Dispersion energy lost by a finite cutoff above a surface

RESULT

An atom sits at height z above the flat boundary of a half-space filled uniformly with n atoms per unit volume. Each pair at distance r has the energy −C₆/r⁶, with C₆ > 0, and pair energies add. If pairs with r > rc are dropped, where rc > z, the omitted energy is

ΔE = −2π n C₆ [1/(3rc³) − z/(4rc⁴)].

At fixed z its leading term for large rc is −2π n C₆/(3rc³). As a fraction of the full dispersion energy, the loss is 4s³ − 3s⁴ with s = z/rc.

Conventions: energies are zero at infinite separation, so attraction is negative. The cutoff is sharp, and the retained pair energies are not shifted. With E the full energy and E_kept the energy from pairs with r ≤ rc, ΔE = E − E_kept. The solid is a continuum, and the pair law holds without damping or retardation at every distance used.

The proof is given as a chain of problems. Each solution states its answer first.

PROBLEM 1. The part of a sphere inside the solid

A sphere of radius r > z is centred on the atom. What area A(r) of it lies inside the half-space?

Solution. A(r) = 2πr(r − z).

Let θ be the angle from the direction pointing straight down to the surface. A point on the sphere lies a distance r cos θ below the atom, so it is inside the solid when cos θ ≥ z/r. With μ = cos θ, the area element integrated over the azimuth is 2πr² dμ. Hence

A(r) = 2πr² ∫ dμ from z/r to 1 = 2πr²(1 − z/r) = 2πr(r − z).

For r < z the sphere does not reach the solid, and the area is zero.

PROBLEM 2. The full energy

Find the energy E(z) without a cutoff by adding up flat layers of the solid.

Solution. E(z) = −π n C₆/(6z³).

Take a layer of thickness du at distance u below the atom. A ring of radius ρ in it lies at distance √(ρ² + u²) and contains 2πρ n dρ du atoms. The rings of one layer give

∫ 2πρ dρ/(ρ² + u²)³ from 0 to ∞ = π/(2u⁴).

The layers run from u = z to infinity:

E(z) = −n C₆ ∫ π/(2u⁴) du from z to ∞ = −π n C₆/(6z³).

PROBLEM 3. The omitted energy

Find the contribution of all pairs with r > rc, and the energy that remains.

Solution. The omitted part is

ΔE = −2π n C₆ [1/(3rc³) − z/(4rc⁴)],

and the remaining part is

E_kept = −π n C₆ [1/(6z³) − 2/(3rc³) + z/(2rc⁴)].

By Problem 1, the shell between r and r + dr contains n A(r) dr atoms of the solid, all at distance r from the atom. Therefore

ΔE = −n C₆ ∫ 2πr(r − z)/r⁶ dr from rc to ∞
= −2π n C₆ ∫ (r⁻⁴ − z r⁻⁵) dr from rc to ∞
= −2π n C₆ [1/(3rc³) − z/(4rc⁴)].

Subtracting this from the energy of Problem 2 gives E_kept.

The limit rc → z checks both routes. The bracket in ΔE becomes (1/3 − 1/4)/z³ = 1/(12z³), so ΔE becomes −π n C₆/(6z³). This is the full energy found from layers, and E_kept vanishes.

PROBLEM 4. How fast the loss decays

Express the loss as a fraction φ of the full energy. Find its leading behaviour and a cutoff that guarantees a chosen fractional tolerance τ, with 0 < τ < 1.

Solution. With s = z/rc,

φ(s) = ΔE/E = 4s³ − 3s⁴,

and the cutoff rc = z(4/τ)^(1/3) is sufficient.

Dividing the results of Problems 3 and 2 gives

φ = 12z³[1/(3rc³) − z/(4rc⁴)] = 4s³ − 3s⁴.

At fixed z, rc³ΔE tends to −2π n C₆/3 as rc → ∞. The tail therefore decays as rc⁻³, with a leading coefficient that does not depend on the height.

The derivative dφ/ds = 12s²(1 − s) is positive for 0 < s < 1. Since φ rises from 0 to 1 on this interval, each tolerance τ corresponds to one value of s, and the required cutoff is proportional to z.

Because φ < 4s³ for s > 0, setting 4s³ = τ makes the loss smaller than τ. This gives the stated sufficient cutoff, which exceeds z because 4/τ > 1. The leading term by itself overstates the magnitude of the loss by the relative amount

(4s³ − φ)/φ = 3s/(4 − 3s).

PROBLEM 5. The force lost with the energy

Define the vertical force as minus the derivative of the energy with respect to z, at fixed rc. What force belongs to the omitted energy?

Solution. The omitted force is −π n C₆/(2rc⁴). It points towards the surface and is the same at every height z < rc.

In ΔE, the term in 1/rc³ does not contain z. The other term is +π n C₆ z/(2rc⁴), and minus its derivative is the stated force. The full force from Problem 2 is −π n C₆/(2z⁴), so the lost fraction is s⁴.

The energy fraction exceeds the force fraction by 4s³(1 − s), which is positive for 0 < s < 1. A cutoff that meets a given fractional tolerance for the energy therefore meets it for this force as well.

rc/z = 1/s is varied in the plot, which shows the lost fractions of energy and force and the leading term 4s³ of the energy fraction; the curves hold for any fixed z, n and C₆. Both lost fractions start at 1 for rc = z, but the force fraction falls faster. The energy fraction approaches its leading term from below as the cutoff grows.

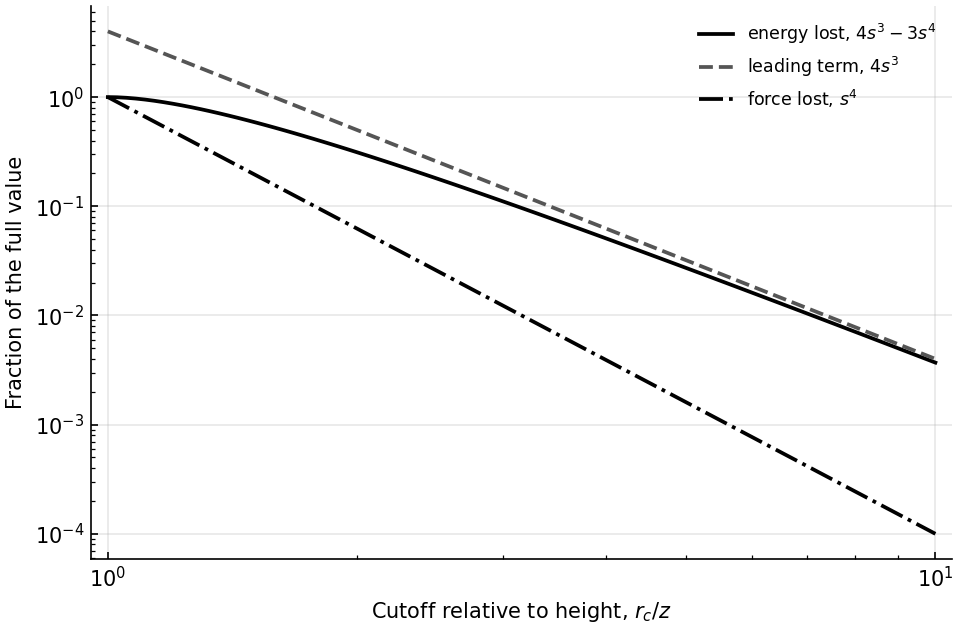

PROBLEM 6. An inhibitor methyl group above SiO₂

Model the methyl group of a surface inhibitor as one interaction site at an assumed height z = 3 Å above the boundary of a continuous SiO₂ half-space. The solid has an assumed density of 22 SiO₂ formula units per nm³. Each pair of methyl group and formula unit has an assumed coefficient C₆ = 60 eV Å⁶.

(a) Find the energy omitted at cutoffs of 6, 10 and 15 Å.
(b) Find the cutoff at which the loss is 1 % of the full energy.
(c) Find the factor by which the loss at rc = 10 Å changes a computed desorption rate at 450 K.

For (c), take an Arrhenius rate with a fixed prefactor. Let the barrier contain the methyl group's dispersion energy with reversed sign, let this energy vanish in the desorbed state, and keep all other contributions to the barrier fixed.

Solution. At rc = 10 Å the model omits −2.14 meV, which is 8.37 % of the full dispersion energy. The computed desorption rate is too high by a factor of 1.057.

(a) Problem 2 gives the full energy E = −25.6 meV. Problem 3 then gives:

rc = 6 Å: kept −17.6 meV, omitted −8.00 meV, lost fraction 31.2 %.

rc = 10 Å: kept −23.5 meV, omitted −2.14 meV, lost fraction 8.37 %.

rc = 15 Å: kept −24.9 meV, omitted −0.696 meV, lost fraction 2.72 %.

At rc = 10 Å the leading term alone would give −2.76 meV. Its magnitude is too large by 29.0 %, in accordance with Problem 4. The term containing z reduces the magnitude to the value listed above.

(b) Solving 4s³ − 3s⁴ = τ for τ = 1 % gives s = 0.1409, hence rc = z/s = 21.3 Å. The explicit formula z(4/τ)^(1/3) gives 22.1 Å, which is larger and therefore sufficient.

(c) The truncated calculation binds the group too weakly by |ΔE|, so its desorption barrier is too low by the same amount. The ratio of the truncated rate to the rate with the full dispersion energy is

k_cut/k_full = exp(|ΔE|/(k_B T)) = 1.057.

Adding ΔE from Problem 3 to the truncated adsorption energy restores the full energy of this model and brings the ratio to 1. These numbers belong to the model with its assumed height, density and C₆.